# Does the lumped-LC formula for the charge-photon coupling hold for a high-impedance line resonator?

I have a silicon nanowire MOS hole double dot with one gate attached to the end of a 4 kΩ NbN resonator. For a lumped LC resonator of impedance $Z$ and frequency $\omega_r$, driving the detuning with differential lever arm $\beta$, the vacuum coupling is

$$\frac{g_c}{\omega_r}=\frac{\beta}{2}\sqrt{\frac{\pi Z}{R_K}},\qquad R_K=\frac{h}{e^2},$$

with transverse part $g_c\,2t/\sqrt{\varepsilon^2+4t^2}$ at detuning $\varepsilon$.

My resonator is a half-wave line, the quoted value is its characteristic impedance, and the gate and its lead add capacitance at the end. Where does the lumped assumption enter, what is the first correction when I drop it, and how large is it?

## Answer

The formula keeps its form, provided $Z$ is the impedance of the mode seen from the gate. For a half-wave line of characteristic impedance $Z_0$ this is $2Z_0/\pi$, and the end capacitance lowers it further at second order.

### Where the assumption enters

Take one hole with two charge states, $\sigma_z=\pm1$, and leave out its spin:

$$H_d=\frac{\varepsilon}{2}\sigma_z+t\sigma_x .$$

A gate voltage $V$ changes $\varepsilon$ by $e\beta V$ and leaves $t$ unchanged. The states are labelled so that $\beta>0$, all capacitances are constant, and $g_c$ and $\omega_r$ are angular frequencies.

Let $\phi$ be the flux at the gate, so that $V=\dot\phi$. For a resonator of capacitance $C_r$, the Lagrangian including the coupling is

$$\mathcal L=\frac{C_r}{2}\left(\dot\phi^2-\omega_r^2\phi^2\right)-\frac{e\beta}{2}\sigma_z\dot\phi . \tag{1}$$

With $Q$ conjugate to $\phi$, the electric energy is $(Q+e\beta\sigma_z/2)^2/2C_r$. Since $\sigma_z^2=1$, the term in $\beta^2$ is a constant. Inserting $Q=\sqrt{\hbar\omega_rC_r/2}\,(a+a^\dagger)$ in the cross term gives $\hbar g_c\sigma_z(a+a^\dagger)$, with

$$\hbar g_c=\frac{e\beta}{2}\sqrt{\frac{\hbar\omega_r}{2C_r}},\qquad
\frac{g_c}{\omega_r}=\frac{\beta}{2}\sqrt{\frac{\pi Z}{R_K}},\qquad Z\equiv\frac{1}{\omega_rC_r}. \tag{2}$$

The eigenstates of $H_d$ are split by $\sqrt{\varepsilon^2+4t^2}$, and the matrix element of $\sigma_z$ between them has magnitude $2t/\sqrt{\varepsilon^2+4t^2}$. This transverse factor contains no resonator parameter, so it survives the change of resonator below.

The lumped assumption is the first term of (1). Identifying $C_r$ with the physical capacitance says that **all of that capacitance sits at the gate voltage**. On a line the voltage varies with position, and $C_r$ has to be calculated from the mode shape.

### Dropping it

Take a uniform, lossless line of length $d$, with capacitance $c$ and inductance $l$ per unit length. The inductance includes the kinetic part and is taken to be independent of current and frequency. Then $Z_0=\sqrt{l/c}$ and the wavenumber is $k=\omega\sqrt{lc}$. The gate and its lead form a point capacitance $C_L$ at $z=0$, and the end $z=d$ is open. For the flux field $\Phi(z)$,

$$\mathcal L=\int_0^d\left(\frac c2\dot\Phi^2-\frac{\Phi'^2}{2l}\right)dz+\frac{C_L}{2}\dot\Phi(0)^2-\frac{e\beta}{2}\sigma_z\dot\Phi(0).$$

The normal modes of the circuit without the hole obey the wave equation with $C_L\ddot\Phi(0)=\Phi'(0)/l$. Normalise a mode $u(z)$ to $u(0)=1$, so that its amplitude is the flux at the gate. The boundary condition becomes $u'(0)=-kx$, where

$$x=\omega_r Z_0C_L$$

is the dimensionless load. Hence

$$u(z)=\cos kz-x\sin kz=\sqrt{1+x^2}\,\cos(kz+\arctan x).$$

The open end requires $u'(d)=0$. For the half-wave mode this fixes the electrical length:

$$\theta\equiv kd=\pi-\arctan x. \tag{3}$$

By Sturm–Liouville orthogonality, with weight $c$ along the line and $C_L$ at the gate, the Lagrangian separates into one copy of (1) per mode. The zero-frequency mode carries a conserved charge, whose static shift of the detuning we absorb in $\varepsilon$. Each higher mode has its own coupling term, and $g_c$ denotes that of the half-wave mode. Its capacitance is

$$C_r=C_L+c\int_0^d u^2\,dz=C_L+\frac{cd}{2}(1+x^2)-\frac{cx}{2k}.$$

The integral uses $\sin 2(\theta+\arctan x)=0$ and $\sin(2\arctan x)=2x/(1+x^2)$. Since $c/k=1/(\omega_rZ_0)$, the last term is $-C_L/2$, and $cd=\theta/(\omega_rZ_0)$. Therefore

$$C_r=\frac{cd}{2}(1+x^2)+\frac{C_L}{2},\qquad
\boxed{Z=\frac{2Z_0}{x+\theta\,(1+x^2)}} \tag{4}$$

Equations (2)–(4) give the coupling at any load, under the premises above.

To recover the lumped circuit, short the far end instead. Then $\theta=\pi/2-\arctan x$, and (4) still holds. For $x\gg1$ the line's capacitance is small compared with $C_L$, and expanding gives $C_r\simeq C_L+cd/3$. As $cd/C_L\to0$, the line becomes a plain inductor across $C_L$.

### The first correction

For the half-wave mode, the denominator of (4) expands as $\pi+\pi x^2-\tfrac23x^3+\dots$, so

$$\frac{g_c}{\omega_r}=\frac{\beta}{2}\sqrt{\frac{\pi Z_0}{R_K}}\;\sqrt{\frac2\pi}\;\left[1-\frac{x^2}{2}+\frac{x^3}{3\pi}+O(x^4)\right]. \tag{5}$$

The first factor is the lumped formula with $Z_0$ inserted for $Z$. The factor $\sqrt{2/\pi}$ comes from the standing wave and remains at zero load. The bracket is the effect of the gate capacitance.

The bracket has no linear term because two changes cancel. Attach $C_L$ to a line of fixed length. By (3), $\omega_r$ falls by the fraction $x/\pi$ to first order. By (4), $C_r$ rises by the fraction $C_L/cd$, which is also $x/\pi$ to first order. Their product $1/Z$ is unchanged at this order. The coupling $g_c$ itself does fall at first order, in step with $\omega_r$.

This cancellation is lost if you replace the unloaded line by its equivalent LC circuit, of capacitance $cd/2$, and then add $C_L$. That procedure multiplies $g_c/\omega_r$ by

$$\left(1+\frac{2C_L}{cd}\right)^{-1/4}\simeq1-\frac{x}{2\pi}.$$

It freezes the mode shape and so adds the whole of $C_L$ to $C_r$, whereas (4) shows that half of it appears at first order.

### How large it is

Take $Z_0$ = 4 kΩ. Assume a loaded frequency $\omega_r/2\pi$ = 5 GHz, a lever arm $\beta$ = 0.25, and the three values of $C_L$ in the table. The results belong to this model of the device.

Inserting $Z_0$ in the lumped formula gives $g_c/2\pi$ = 436 MHz. The unloaded half-wave line has $Z$ = 2.55 kΩ and gives 348 MHz, which is 20.2 % less.

In the table the length is chosen for each load to keep $\omega_r$ fixed. The last two columns give the further reduction of $g_c$ relative to the unloaded line.

| Assumed $C_L$ (fF) | $x$ | $Z$ (kΩ) | $g_c/2\pi$ (MHz) | Reduction from (4) (%) | Leading term $x^2/2$ (%) |
|---|---|---|---|---|---|
| 1 | 0.126 | 2.51 | 345 | 0.760 | 0.790 |
| 2 | 0.251 | 2.40 | 338 | 2.86 | 3.16 |
| 5 | 0.628 | 1.89 | 300 | 13.8 | 19.7 |

In all three cases the standing-wave factor is the larger correction. For 1 fF, the two together put $g_c$, and the transverse coupling at any detuning, 20.8 % below the lumped estimate. At this load the frozen-mode procedure would give a further reduction of 1.98 %, more than twice the value in the table.

### What happens to the square-root scaling

At fixed $\omega_r$, $\beta$ and $C_L$, the load $x$ grows in proportion to $Z_0$. The denominator of (4) has derivative $2x\theta$ with respect to $x$, so the local scaling exponent is

$$\frac{d\ln g_c}{d\ln Z_0}=\frac12-\frac{x^2\theta}{x+\theta(1+x^2)}=\frac12-x^2+O(x^3).$$

At 4 kΩ it is 0.485 for a load of 1 fF and 0.259 for 5 fF. It changes sign where $\theta(x^2-1)=x$, at $x$ = 1.25. The coupling of the half-wave mode therefore peaks at $Z_0$ = 39.7 kΩ for the smaller of these loads and at 7.94 kΩ for the larger.

The characteristic impedance $Z_0$ is varied in the figure, which shows $g_c/2\pi$ at $\beta$ = 0.25, with the length chosen at each point to keep $\omega_r/2\pi$ = 5 GHz. On the logarithmic axes the lumped formula and the unloaded half-wave line give parallel lines of slope $1/2$, separated by the standing-wave factor $\sqrt{2/\pi}$. The loaded curves from (4) follow the unloaded one while $x\ll1$, then bend away and peak at $x$ = 1.25, which a larger $C_L$ reaches at a lower $Z_0$.

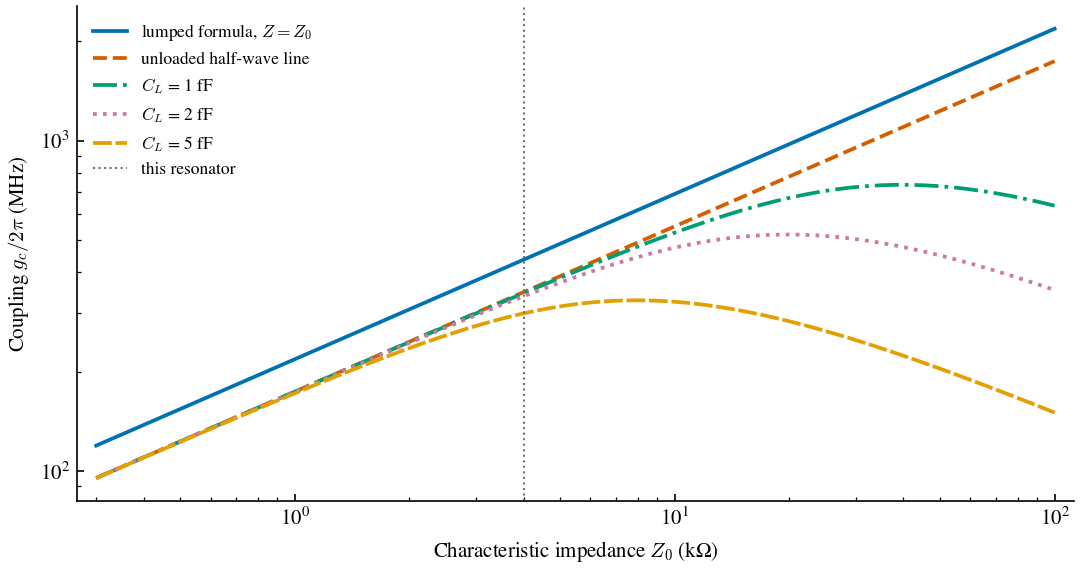

